# How the flat-band voltage of a through-silicon via responds to changes in its liner

## The question

A through-silicon via has a metal core of diameter 10 µm, surrounded by a liner of plasma-deposited oxide 500 nm thick. The liner carries 5 × 10¹¹ elementary charges per cm². How far does this charge move the flat-band voltage? How does the shift respond when we change the amount of charge, the permittivity, the thickness, the diameter or the position of the charge?

We treat the oxide as a model dielectric with an assumed relative permittivity of 4. In the starting state, called the baseline, the charge is assumed to be positive and to lie in a sheet at the oxide–silicon interface. Every voltage below belongs to this model. At each prompt marked **Predict**, decide on a sign and a rough size before reading on.

## Premises and conventions

- The via is infinitely long and rotationally symmetric. Metal fills $r<a$, the liner fills $a<r<b$, and silicon fills $r>b$. The liner thickness is $t=b-a$. The radial field $E$ is positive when it points outward.
- The liner is a linear insulator of uniform permittivity $\varepsilon_{ox}=\varepsilon_r\varepsilon_0$.
- The liner holds a volume charge density $\rho(r)$ and a sheet charge $Q_f$ per unit area at $r=b$. Neither depends on the applied voltage. In the baseline $\rho=0$ and $Q_f=qN_f$, where $q$ is the positive elementary charge and $N_f$ the number of charges per area.
- The silicon is uniformly doped, in equilibrium, and grounded far from the via. The metal is at voltage $V$. Its electrostatic potential relative to the silicon bulk is $V-V_{ms}$, where $V_{ms}$ is the work function of the metal minus that of the silicon, divided by $q$. We hold $V_{ms}$ constant.
- Flat band is the state with no field and no space charge in the silicon. It occurs at $V=V_{FB}$, and the flat-band shift is $\Delta V_{FB}=V_{FB}-V_{ms}$.

Charges per unit length of via are written $\lambda$. A "larger" shift means one of larger magnitude.

## Building the result

### The sign

> **Predict.** The liner is positively charged and the silicon is at flat band. What charge sits on the metal, and what is the sign of the shift?

Take a coaxial Gaussian cylinder just inside the silicon. No flux crosses it, so it encloses no net charge. The charge on the metal therefore cancels that of the liner:

$$\lambda_m=-\lambda_{ox},\qquad \lambda_{ox}=2\pi\int_a^b\rho(r)\,r\,dr+2\pi bQ_f. \tag{1}$$

The metal is negative. The field lines from the liner charge run inward and end on it, so its potential lies below that of the silicon. Positive liner charge gives a negative shift.

### The field

> **Predict.** Can the flat-band field at radius $r$ be written in terms of the charge that lies outside $r$?

Gauss's law for a cylinder of radius $r$ within the liner reads

$$2\pi r\,\varepsilon_{ox}E(r)=\lambda_m+2\pi\int_a^r\rho(s)\,s\,ds .$$

Insert Eq. (1). The liner charge inside $r$ cancels against its own countercharge on the metal, which leaves

$$E(r)=-\frac{1}{\varepsilon_{ox}\,r}\left[\int_r^b\rho(s)\,s\,ds+bQ_f\right]. \tag{2}$$

The answer is yes. At flat band, each shell of charge produces a field between itself and the metal, and none farther out.

### The voltage

> **Predict.** Two shells carry the same charge per length. One lies near the metal and one near the silicon. Which shifts the flat-band voltage more?

The potential is constant throughout the silicon at flat band, so the shift equals the potential drop across the liner, $\Delta V_{FB}=\int_a^bE\,dr$. The first term of Eq. (2) gives a double integral over the region $a<r<s<b$. Exchange the order of integration:

$$\int_a^b\frac{dr}{r}\int_r^b\rho(s)\,s\,ds=\int_a^b\rho(s)\,s\,ds\int_a^s\frac{dr}{r}=\int_a^b\rho(s)\,s\ln\frac{s}{a}\,ds .$$

The second term integrates directly to a logarithm. Together they give

$$\boxed{\Delta V_{FB}=-\frac{1}{\varepsilon_{ox}}\int_a^b\rho(r)\,r\ln\frac{r}{a}\,dr-\frac{Q_f\,b}{\varepsilon_{ox}}\ln\frac{b}{a}} \tag{3}$$

Under the premises above, this holds for any ratio $b/a>1$. A thin shell at radius $r$ has $d\lambda=2\pi r\rho\,dr$ and contributes

$$d(\Delta V_{FB})=-\frac{d\lambda}{2\pi\varepsilon_{ox}}\ln\frac{r}{a}. \tag{4}$$

The outer shell counts more, because its field extends over a longer path to the metal. A shell on the metal surface contributes nothing. For charge confined to the interface sheet, Eq. (3) becomes

$$\Delta V_{FB}=-\frac{\lambda_{ox}}{C'},\qquad C'=\frac{2\pi\varepsilon_{ox}}{\ln(b/a)}, \tag{5}$$

where $C'$ is the capacitance of the liner per unit length.

## The baseline

> **Predict.** A flat capacitor with the same $t$, $\varepsilon_{ox}$ and $Q_f$ has a uniform field of magnitude $Q_f/\varepsilon_{ox}$ and a shift $\Delta V_{pl}=-Q_ft/\varepsilon_{ox}$. Is the shift of the via larger or smaller, and by roughly what fraction?

**Reasoning.** By Eq. (2), the field in the via has magnitude $(Q_f/\varepsilon_{ox})(b/r)$. It equals the planar field at the silicon and rises toward the metal, where it is greater by the factor $1+u$, with $u=t/a$. Averaging over the liner suggests a shift larger by about $u/2$.

To make this precise, write the sheet term of Eq. (3) as

$$\Delta V_{FB}=-\frac{Q_ft}{\varepsilon_{ox}}\,G(u),\qquad G(u)=\frac{(1+u)\ln(1+u)}{u}. \tag{6}$$

The derivative of $(1+u)\ln(1+u)$ is $1+\ln(1+u)$, so

$$G(u)=\frac1u\int_0^u\left[1+\ln(1+v)\right]dv .$$

Thus $G$ is the average of an increasing function over the interval from $0$ to $u$, and it increases with $u$. Since $0<\ln(1+v)<v$ for positive $v$, it obeys $1<G<1+u/2$. For $u<1$ it has the expansion

$$G(u)=1+\frac u2-\frac{u^2}{6}+\dots \tag{7}$$

**Calculation.** Here $a$ is 5.0 µm, $b$ is 5.5 µm and $u$ is 0.10. The planar shift is −11.3 V. The via exceeds it by 4.84 %, just under the bound of 5 %. The baseline shift, which we call $\Delta V_0$, is **−11.9 V**.

Equation (5) gives the same value from a line charge $\lambda_0=2\pi bQ_f$ of 2.77 × 10⁻⁸ C/m and a capacitance $C'$ of 2.33 × 10⁻⁹ F/m.

For each change we now seek the response ratio $\mathcal R=\Delta V_{FB}/\Delta V_0$. Because $\Delta V_0$ is negative, $\mathcal R>1$ means that the flat-band voltage moves further negative, and $\mathcal R<1$ means that it moves in the positive direction. Each change starts again from the baseline, and $u$ in the ratios keeps its baseline value.

## Change 1: the amount and sign of the charge

> **Predict.** What happens if $N_f$ is doubled? What happens if the original charges are negative?

**Reasoning.** Equation (3) is linear in the charge, and the geometry is unchanged. Doubling the charge doubles the field at every radius, so $\mathcal R=2$. Reversing the charge reverses the field, so $\mathcal R=-1$.

**Calculation.** The doubled charge gives −23.7 V, and the reversed charge gives +11.9 V. Each additional 1 × 10¹¹ positive charges per cm² at the interface lowers the flat-band voltage by 2.37 V, whatever charge is already present.

## Change 2: the permittivity

> **Predict.** The relative permittivity is lowered from 4 to a second assumed value, 3, at fixed charge. The capacitance of the via falls. Does the shift fall with it?

**Reasoning.** Equation (1) fixes the charge on the metal without reference to the permittivity. The same charge on a smaller capacitance requires a larger voltage. By Eq. (5), the product $C'\Delta V_{FB}$ stays equal to $-\lambda_0$, so the shift grows in inverse proportion to $\varepsilon_r$.

**Calculation.** The capacitance falls to 1.75 × 10⁻⁹ F/m. The ratio $\mathcal R$ is 1.333, and the shift becomes −15.8 V.

## Change 3: the thickness

> **Predict.** The liner is made twice as thick, with the same metal core and the same $Q_f$. Is $\mathcal R$ below 2, equal to 2 or above 2?

**Reasoning.** In Eq. (6) the planar factor doubles. The argument of $G$ doubles too, and $G$ is increasing. Hence

$$\mathcal R=\frac{2\,G(2u)}{G(u)}>2 .$$

To first order in $u$, Eq. (7) gives $\mathcal R\approx2+u$, an estimate of 2.10.

**Calculation.** With the outer radius at $a+2t$, Eq. (3) gives −24.7 V, so $\mathcal R$ is 2.087.

> **Predict.** The thickness is doubled again from the baseline, but now the hole in the silicon keeps its radius $b$ and the metal core shrinks. Is the effect stronger or weaker than before?

**Reasoning.** The planar factor doubles as before. The argument of $G$ is now $2t/(b-2t)$, which exceeds $2t/a$ because the core is thinner. The effect is stronger.

**Calculation.** The shift is −25.0 V, and $\mathcal R$ is 2.105.

> **Predict.** Keep the original core, double the thickness, and hold the charge per length $\lambda_0$ fixed instead of $Q_f$. Is the ratio still above 2?

**Reasoning.** Now the numerator of Eq. (5) is constant, and the response comes from the capacitance:

$$\mathcal R=\frac{\ln(1+2u)}{\ln(1+u)} .$$

Since $1+2u<(1+u)^2$, this ratio is below 2.

**Calculation.** The shift is −22.7 V, and $\mathcal R$ is 1.913. The excess over 2 in the first case therefore came from the growth of the interface: at fixed $Q_f$, a larger circumference carries more charge.

## Change 4: the diameter

> **Predict.** The metal diameter is halved at fixed $t$ and $Q_f$. The interface area, and with it the charge per length, falls to a little more than half. Does the shift fall in the same proportion?

**Reasoning.** The capacitance per length falls as well, so Eq. (5) contains two competing changes. Equation (6) settles the competition. The planar factor does not contain the diameter, and halving $a$ doubles the argument of $G$:

$$\mathcal R=\frac{G(2u)}{G(u)}\approx1+\frac u2 .$$

The shift should grow slightly, with an estimated ratio of 1.05.

**Calculation.** The charge per length falls to 0.545 of its baseline value, and the capacitance falls further, to 0.523 of its own. Their quotient $\mathcal R$ is 1.043, and the shift is −12.4 V.

This is half the shift found in the first case of Change 3. The two structures have the same $b/a$, and all lengths of one are twice those of the other. At fixed $Q_f$ and $b/a$, the sheet term of Eq. (3) is proportional to $b$.

> **Predict.** Can a wider via remove the shift?

It cannot at fixed $t$ and $Q_f$. As $a$ grows, $G$ falls toward 1 and the shift approaches the planar value of −11.3 V. Widening the baseline via can reduce the magnitude by at most 0.55 V.

## Change 5: the position of the charge

In this section the geometry and the charge per length $\lambda_0$ stay fixed. Describe position by $\xi=(r-a)/t$, which runs from 0 at the metal to 1 at the silicon. By Eq. (4), a charge at $\xi$ contributes the fraction

$$w(\xi)=\frac{\ln(1+u\xi)}{\ln(1+u)}\approx\xi+\frac u2\,\xi(1-\xi) \tag{8}$$

of what it would contribute at the interface. The last form is the expansion to first order in $u$.

> **Predict.** The whole sheet moves to the middle of the liner. Which way does the flat-band voltage move, and is the remaining shift more or less than half?

**Reasoning.** The field in the outer half of the liner disappears, so the flat-band voltage moves in the positive direction. The field in the inner half is unchanged. That half has the stronger field, so more than half of the shift remains. Equation (8) gives $\mathcal R\approx1/2+u/8$.

**Calculation.** The shift is −6.07 V, and $\mathcal R$ is 0.512. To halve the shift, the sheet must sit where $\ln(r/a)=\tfrac12\ln(b/a)$. This is the geometric mean $r=\sqrt{ab}$, which lies 244 nm from the metal.

> **Predict.** The same charge is instead spread uniformly through the volume of the liner. Is the shift larger or smaller than for the sheet in the middle?

**Reasoning.** The ratio is now the average of $w$ over the charge. Two effects raise it above 1/2. First, $w$ lies above the straight line $\xi$, and the correction term in Eq. (8) averages to $u/12$. Second, outer shells have more volume. The fraction of charge in $d\xi$ is $(1+u\xi)\,d\xi/(1+u/2)$, or $[1+u(\xi-1/2)]\,d\xi$ to first order, which raises the mean of $\xi$ by another $u/12$. We expect $\mathcal R\approx1/2+u/6$, slightly more than for the middle sheet.

**Calculation.** Conservation of charge sets the density to

$$\rho_0=\frac{\lambda_0}{\pi(b^2-a^2)}=\frac{2bQ_f}{b^2-a^2},$$

or 1.05 × 10¹⁶ elementary charges per cm³. Integration by parts in Eq. (3), with no sheet left at the interface, gives

$$\Delta V_{FB}=-\frac{\rho_0}{\varepsilon_{ox}}\left[\frac{b^2}{2}\ln\frac ba-\frac{b^2-a^2}{4}\right].$$

Divide by $\Delta V_0$ and call the resulting ratio $f$:

$$f=\frac{b^2}{b^2-a^2}-\frac{1}{2\ln(b/a)} . \tag{9}$$

The shift is −6.12 V. The ratio $f$ is 0.5159, against the first-order estimate of 0.5167.

## Change 6: compensating charge

> **Predict.** The baseline sheet stays at the interface, and a uniform negative volume charge is added so that the liner as a whole is neutral. Does the shift vanish?

**Reasoning.** By Eq. (1), the metal now carries no charge at flat band. But every cylinder within the liner has the whole positive sheet outside it and just part of the negative charge. The bracket in Eq. (2) is therefore positive, and the field still points inward. The shift stays negative. By linearity, $\mathcal R=1-f$, slightly below 1/2.

**Calculation.** The ratio is 0.484, and the neutral liner has a shift of −5.74 V.

> **Predict.** How much uniform negative charge does cancel the shift?

**Reasoning.** A volume charge of $-k\lambda_0$ per length gives $\mathcal R=1-kf$. Cancellation requires $k=1/f$, slightly less than 2.

**Calculation.** The factor $k$ is 1.94, corresponding to 2.03 × 10¹⁶ negative elementary charges per cm³. The liner is now negative overall and the metal is positive. The field points outward near the metal and inward near the silicon, and the two potential drops cancel. Setting the bracket in Eq. (2) to zero and using Eq. (9) places the reversal at

$$r^2=\frac{b^2-a^2}{2\ln(b/a)},$$

which is 248 nm from the metal. A zero shift thus does not imply a neutral liner, and a neutral liner does not imply a zero shift.

Each shift is the integral of the field in Eq. (2) across the liner, so it is proportional to the signed area between $E=0$ and the corresponding curve in the plot, drawn for the baseline and for Changes 5 and 6 with $a$ = 5.0 µm, $t$ = 500 nm and $\varepsilon_r$ = 4. The middle sheet, the uniform charge and the neutralised liner each keep about half of the baseline area, although their fields differ greatly from the metal ($\xi=0$) to the silicon ($\xi=1$). Only with the larger compensating charge, $k$ = 1.94, does the field change sign, at $\xi$ = 0.496, and there the positive area on the metal side cancels the negative area on the silicon side.

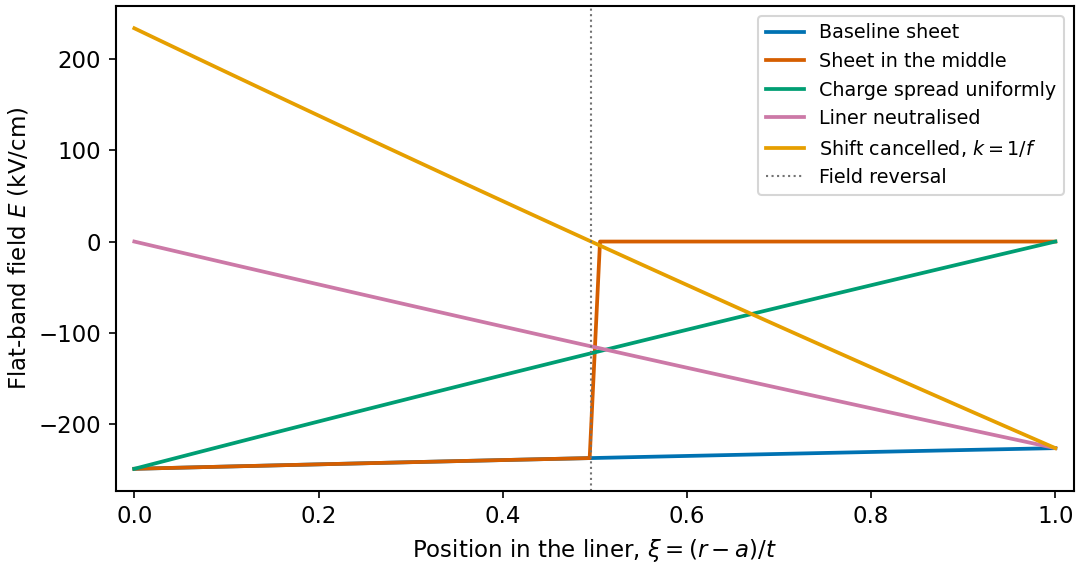

## Away from flat band

> **Predict.** When the liner charge changes at fixed geometry and permittivity, does the curve of capacitance against voltage change shape, or does it slide along the voltage axis?

Let $\psi_s$ be the potential of the silicon surface relative to the bulk, and let $\lambda_s$ be the charge per length in the silicon. For given $b$, doping and temperature, Poisson's equation in the silicon determines $\lambda_s$ as a function of $\psi_s$. Neutrality now requires $\lambda_m=-\lambda_{ox}-\lambda_s$, which adds $-\lambda_s/(2\pi\varepsilon_{ox}r)$ to the field of Eq. (2). Summing the potential drops gives

$$V=V_{ms}+\Delta V_{FB}+\psi_s-\frac{\lambda_s(\psi_s)}{C'} . \tag{10}$$

The liner charge enters as the additive constant $\Delta V_{FB}$. Each state of the silicon is therefore reached at a voltage displaced by the same amount, and the equilibrium capacitance per length, $-d\lambda_s/dV$, slides along the axis without changing shape. This applies to Changes 1, 5 and 6. Changes 2, 3 and 4 also alter $C'$, so they change the last term of Eq. (10) as well.

## The responses side by side

| Change from the baseline | Reasoned $\mathcal R$ | Calculated $\mathcal R$ | Shift (V) |
|---|---|---|---|
| None | 1 | 1 | −11.9 |
| Charge doubled | 2 | 200 % | −23.7 |
| Charge reversed | −1 | -100 % | +11.9 |
| Permittivity lowered | above 1 | 133.3 % | −15.8 |
| Thickness doubled, $a$ and $Q_f$ fixed | above 2 | 208.7 % | −24.7 |
| Thickness doubled, $b$ and $Q_f$ fixed | higher still | 210.5 % | −25.0 |
| Thickness doubled, $a$ and $\lambda_0$ fixed | below 2 | 191.3 % | −22.7 |
| Diameter halved | just above 1 | 104.3 % | −12.4 |
| Sheet moved to the middle | just above 1/2 | 51.2 % | −6.07 |
| Charge spread uniformly | higher still | 51.6 % | −6.12 |
| Liner neutralised | just below 1/2 | 48.4 % | −5.74 |

> **Predict.** As a last check, combine two changes: halve the thickness on the original core and double $Q_f$. Does the flat-band voltage return to its baseline value?

The product $Q_ft$ in Eq. (6) is unchanged, but the argument of $G$ is halved. Hence $\mathcal R=G(u/2)/G(u)\approx1-u/4$, and the flat-band voltage should lie slightly on the positive side of the baseline. Equation (3) gives a ratio of 0.977 and a shift of −11.6 V, which is 0.27 V above the baseline.